Dear colleague,

If you lengthen a retention test by waiting for more electrons to leave the cell, its relative scatter need not average away. Let $j$ electrons be lost already, and let the next leave at the rate $r_j=r_0\mathrm{e}^{-aj}$, with $a>0$. I assume independent exponential waits, no returning electrons, and the same $r_0$ and $a$ in every repeat.

\textbf{Dimensions and exact law.} Only $r_0$ carries a dimension, so the time $t_k$ to lose $k$ electrons is $1/r_0$ times a random number governed by $a$ and $k$. Its squared relative spread $\rho_k=\mathrm{Var}(t_k)/\langle t_k\rangle^2$ therefore cannot contain $r_0$. Each wait has mean $1/r_j$ and variance $1/r_j^2$, and the geometric sums give
\begin{equation}
\rho_k=\frac{\sum_{j=0}^{k-1}\mathrm{e}^{2aj}}{\left(\sum_{j=0}^{k-1}\mathrm{e}^{aj}\right)^2}
=\frac{(\mathrm{e}^{ak}+1)(\mathrm{e}^{a}-1)}{(\mathrm{e}^{ak}-1)(\mathrm{e}^{a}+1)}
=\frac{\tanh(a/2)}{\tanh(ak/2)} .
\end{equation}

\textbf{Regimes.} For one electron $\rho_1=1$ at any $a$. Expanding the hyperbolic functions gives
\begin{equation}
\rho_k\simeq
\begin{cases}
\dfrac1k\left[1+\dfrac{(k^2-1)a^2}{12}\right], & a\to0,\ \text{fixed }k,\\
\tanh(a/2)\left[1+2\exp(-ak)\right], & k\to\infty,\ \text{fixed }a,\\
1-2\exp(-a), & a\to\infty,\ \text{fixed }k\ge2.
\end{cases}
\end{equation}
The floor $\tanh(a/2)$ survives because the last wait keeps a share $1-\mathrm{e}^{-a}$ of the mean time as $k\to\infty$.

\textbf{Crossover.} The limits $1/k$ and $\tanh(a/2)$ meet at
\begin{equation}
k_*=\coth(a/2)\simeq \frac2a+\frac a6\qquad(a\to0).
\end{equation}
For small $a$ at fixed $x=ak$, the whole passage is $k\rho_k\simeq(x/2)\coth(x/2)$, with leading correction factor $1-a^2/12$.

\textbf{Your oxide.} Take a model cell with tunnel-oxide thickness $d=$ 5 nm. I assume a barrier $\phi=$ 3 eV, a tunnelling mass of 0.4 electron masses, an initial oxide voltage $V_0=$ 1 V and a total node capacitance $C=$ 4 aF. With charge $q$ per electron, each loss lowers the oxide voltage by $q/C$. Let $N_0=CV_0/q$ and $u=qV/\phi<1$, where $V$ is the oxide voltage. For a trapezoidal barrier and a constant prefactor, the WKB rate is proportional to $\mathrm{e}^{-S_0g(u)}$, where
\begin{equation}
S_0=\frac{2\sqrt{2\phi m}\,d}{\hbar},\qquad
g(u)=\int_0^1\!\sqrt{1-us}\,\mathrm{d}s=\frac{2[1-(1-u)^{3/2}]}{3u}.
\end{equation}
Linearising the exponent at $u_0=qV_0/\phi$ gives
\begin{equation}
a=-\frac{S_0u_0g'(u_0)}{N_0}=\frac{S_0}{N_0}\left[g(u_0)-\sqrt{1-u_0}\right].
\end{equation}

The model has $a=$ 0.213, a floor of 0.106 and $k_*=$ 9.42. For $k=$ 20, beyond the crossover, $\rho_k=$ 0.109, against 0.0500 without slowing. The relative standard deviation is 33.0\%. Keeping the full $g(u)$ at each step lowers $\rho_k$ to 0.103.

Near $k_*$, where the limits $1/k$ and $\tanh(a/2)$ cross, the exact $\rho_k$ runs visibly above both before it settles towards the floor. The plot shows the linearised model cell at fixed $a=$ 0.213, with the curves drawn continuously between integer $k$.

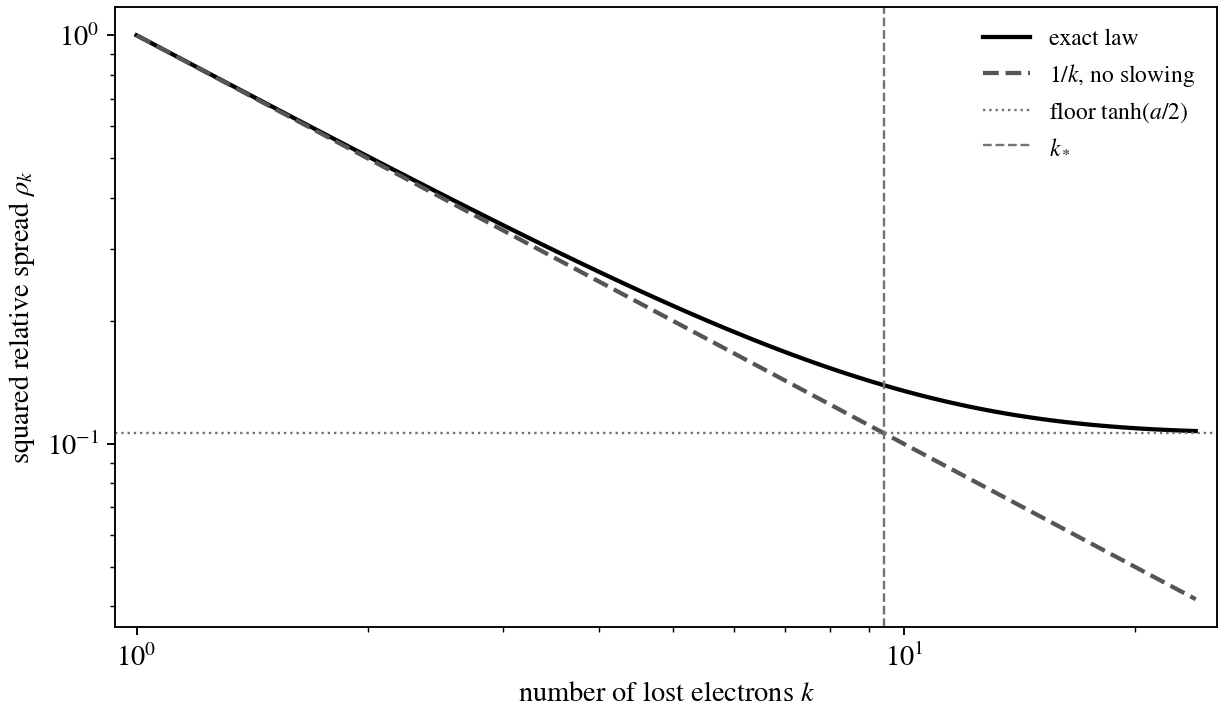

At fixed $C$, $V_0$, $\phi$ and $m$, $a\propto d$. For the same $k$, the crossover then lies at
\begin{equation}
d_*=\frac da\ln\frac{k+1}{k-1},
\end{equation}
which is 2.35 nm here. Your thicker oxide is on the floor side. In the linearised model, a larger $k$ lengthens your test but cannot bring the relative standard deviation below 32.6\%.